\section*{Four sites of the isotropic XX chain}

\paragraph{From atoms to spins: where the sign goes.}
Take rubidium atoms as bosons in one internal state on a ring of $N$ sites, $N$ even, with at most one atom per site. With hopping $t>0$ and chemical potential $\mu$,
\begin{equation}
H=-t\sum_j\left(b_j^\dagger b_{j+1}+b_{j+1}^\dagger b_j\right)-\mu\sum_j\left(n_j-\tfrac12\right).
\end{equation}
Set $b_j^\dagger=(-1)^jS_j^+$ and $n_j=\tfrac12+S_j^z$, with spins in units of $\hbar$. Each bond, including the closing one because $N$ is even, acquires a factor $-1$. Hence
\begin{equation}
H=J\sum_j\left(S_j^xS_{j+1}^x+S_j^yS_{j+1}^y\right)-h\sum_jS_j^z,\qquad J=2t,\quad h=\mu .
\end{equation}
Half filling means zero magnetisation. For a model gas with an assumed $J/(2\pi\hbar)=200\ \mathrm{s}^{-1}$, the temperature scale $J/k_B$ is 9.60 nK.

\paragraph{Four sites need no fermions.}
Four is the smallest even $N$ for which the $N$ bonds join $N$ different pairs. At $h=0$ and with two atoms there are six configurations: two alternating ones and four with the atoms on neighbouring sites. Each bond term exchanges opposite neighbouring spins with amplitude $J/2$, so every alternating configuration is connected to all four others, and there are no further connections. Let $|A\rangle$ and $|B\rangle$ be the normalised equal-sign sums of the two groups. Eight connections give
\begin{equation}
\langle B|H|A\rangle=\frac J2\,\frac{8}{\sqrt2\,\sqrt4}=\sqrt2\,J,
\qquad |0\rangle=\frac{|A\rangle-|B\rangle}{\sqrt2},\qquad E_0=-\sqrt2\,J .
\end{equation}
The other four states of this sector have zero energy. One atom, or one hole, has lowest energy $-J$, and the empty and full rings have energy zero. Thus $|0\rangle$ is the ground state of the whole ring.

The two groups each have probability $1/2$. For nearest neighbours, $S_0^zS_1^z$ averages to $-1/4$ in the first group and to $0$ in the second. At distance two the averages are $+1/4$ and $-1/4$. Therefore
\begin{equation}
\langle S_0^zS_1^z\rangle=-\tfrac18,\qquad \langle S_0^zS_2^z\rangle=0 .
\end{equation}

\paragraph{The closing bond fixes the momenta.}
For general $N$, define $c_j=\exp\!\left(i\pi\sum_{l<j}n_l\right)S_j^-$. An interior bond becomes $S_j^+S_{j+1}^-=c_j^\dagger c_{j+1}$. On the closing bond the string counts the $M-1$ particles left after one is removed from site 1:
\begin{equation}
S_N^+S_1^-=(-1)^{M-1}c_N^\dagger c_1 .
\end{equation}
The fermions are therefore periodic for odd $M$ and antiperiodic for even $M$. In either case
\begin{equation}
H=\sum_k\left(J\cos k-h\right)c_k^\dagger c_k+\frac{hN}{2}.
\end{equation}
The additive constant is needed when the energy is differentiated with respect to $h$.

For both parities the $M$ lowest momenta lie symmetrically about $\pi$: $k=\pi+2\pi q/N$, with $q=-(M-1)/2,\ldots,(M-1)/2$ in unit steps. The geometric sum gives, at $h=0$,
\begin{equation}
E_M=-J\,\frac{\sin(\pi M/N)}{\sin(\pi/N)},\qquad
\frac{E_{N/2}}N=-\frac{J}{N\sin(\pi/N)}\longrightarrow-\frac J\pi .
\end{equation}
At $N=4$ the middle expression is $-J\sqrt2/4$, as found from the six configurations.

\paragraph{The arcsine is already present in the steps.}
In a field the sector energy is $E_M-h(M-N/2)$. The levels with $M$ and $M+1$ atoms cross at
\begin{equation}
h_M=E_{M+1}-E_M=J\,\frac{\sin(\pi\bar m)}{\cos(\pi/2N)},\qquad
\bar m=\frac{M+\frac12}{N}-\frac12 .
\end{equation}
Here $\bar m$ is the centre of the jump in magnetisation per site. The fields $h_M$ increase with $M$, so no sector is skipped. Inverting gives
\begin{equation}
\bar m=\frac1\pi\arcsin\!\left(\frac hJ\cos\frac{\pi}{2N}\right)
\longrightarrow m(h)=\frac1\pi\arcsin\frac hJ,\qquad |h|\le J .
\end{equation}
The limit holds for $m$ itself because each plateau lies within $1/(2N)$ of its adjacent jump centres. Setting $M=N-1$ gives $h_M=J$: the saturation field is the same for every even $N\ge4$. On four sites and for $h\ge0$, $m$ jumps from $0$ to $1/4$ at $h=(\sqrt2-1)J$ and from $1/4$ to $1/2$ at $h=J$.

\paragraph{Why the density correlation is minus a square.}
The strings cancel in $S_j^z=c_j^\dagger c_j-\tfrac12$. The ground state is a Slater determinant, so Wick's theorem gives, at half filling and for $0<r<N$,
\begin{equation}
\langle S_0^zS_r^z\rangle=-|G_r|^2,\qquad
G_r=\frac1N\sum_{k\,\mathrm{occ}}e^{ikr}
=(-1)^r\frac{\sin(\pi r/2)}{N\sin(\pi r/N)} .
\end{equation}
For even $r$ this vanishes. For odd $r$,
\begin{equation}
\langle S_0^zS_r^z\rangle=-\frac1{[N\sin(\pi r/N)]^2}\longrightarrow-\frac1{(\pi r)^2}.
\end{equation}
The limit is taken at fixed $r$. The point $r=0$ is separate: there $(S_0^z)^2=\tfrac14$. The four-site values follow from $N\sin(\pi/N)=2\sqrt2$.

\paragraph{Thermodynamics needs both boundary conditions.}
Let $\beta=1/(k_BT)$ and $h=0$, and include all particle numbers. Write $Z_a^\pm$ and $Z_p^\pm$ for the products of $1\pm e^{-\beta J\cos k}$ over antiperiodic and periodic momenta. Selecting even $M$ from the first set and odd $M$ from the second gives
\begin{equation}
Z=\tfrac12\left(Z_a^++Z_a^-+Z_p^+-Z_p^-\right).
\end{equation}
For four sites this is
\begin{equation}
Z=10+4\cosh(\beta J)+2\cosh(\sqrt2\,\beta J),\qquad
\frac CN=\frac{k_B\beta^2}{4}\,\frac{\partial^2\ln Z}{\partial\beta^2}.
\end{equation}
For large $N$ at fixed $T>0$, the bound $|Z^-|\le Z^+\tanh^N(\beta J/2)$ removes the terms with minus signs. The logarithms of $Z_a^+$ and $Z_p^+$, divided by $N$, are Riemann sums with the same integral as limit. Consequently
\begin{equation}
\frac CN=k_B\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,
\frac{y^2}{4\cosh^2(y/2)},\qquad y=\beta J\cos k .
\end{equation}
As $T\to0$, the integrand is concentrated at the two Fermi points $k=\pm\pi/2$, where $|dy/dk|=\beta J$. Thus
\begin{equation}
\frac CN\simeq\frac{2k_B}{2\pi\beta J}\int_{-\infty}^{\infty}\frac{y^2\,dy}{4\cosh^2(y/2)}
=\frac{\pi k_B^2T}{3J}.
\end{equation}

\paragraph{The limits do not commute.}
The four-site ring has a gap $\Delta=(\sqrt2-1)J$ to two states, one with one atom and one with three. Its leading heat capacity as $T\to0$ is
\begin{equation}
\frac CN\simeq\frac{k_B}{2}(\beta\Delta)^2e^{-\beta\Delta},
\end{equation}
which vanishes faster than $T$. The linear law requires $N\to\infty$ first and $T\to0$ second.

Compared with the infinite chain, the four-site ring loses its heat capacity much faster on cooling. The figure shows $C/(Nk_B)$ against $k_BT/J$ at $h=0$ for both, together with the linear law. Towards low temperature the infinite-chain curve joins the straight line, while the four-site curve flattens onto zero because of the gap.

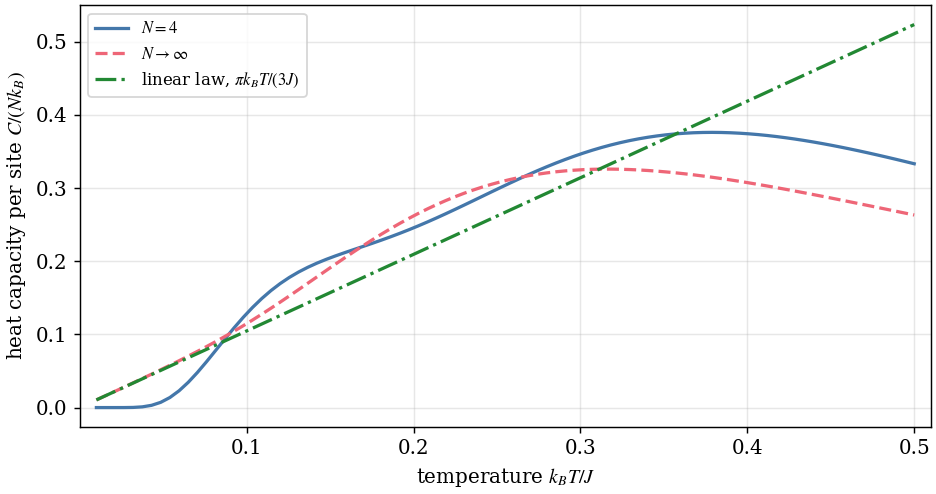

\paragraph{Four sites beside the infinite chain.}
The thermal row is evaluated at $k_BT/J=0.05$, or 0.480 nK for the model gas.

\begin{center}
\begin{tabular}{lcc}
Quantity & $N=4$ & $N\to\infty$\\ \hline
$E_0/(NJ)$ at $h=0$ & $-0.3536$ & $-0.3183$\\
$\langle S_0^zS_1^z\rangle$ at $h=0$ & $-0.1250$ & $-0.1013$\\
$\langle S_0^zS_2^z\rangle$ at $h=0$ & $0$ & $0$\\
$h/J$ at $\bar m=1/8$ or $m=1/8$ & $0.4142$ & $0.3827$\\
Saturation field $h/J$ & $1$ & $1$\\
$C/(Nk_B)$ at $h=0$ & $0.0087$ & $0.0533$
\end{tabular}
\end{center}

The low-temperature formula gives $C/(Nk_B)=0.0524$ at the same temperature. In the ground state, the four-site energy and odd-distance correlation become those of the infinite chain when $N\sin(\pi r/N)$ is replaced by $\pi r$, with $r=1$ for the energy. The jump centres follow the infinite-chain arcsine when $\cos(\pi/2N)$ is replaced by $1$. The heat capacity has no such replacement at low temperature, because the gap closes in the limit $N\to\infty$.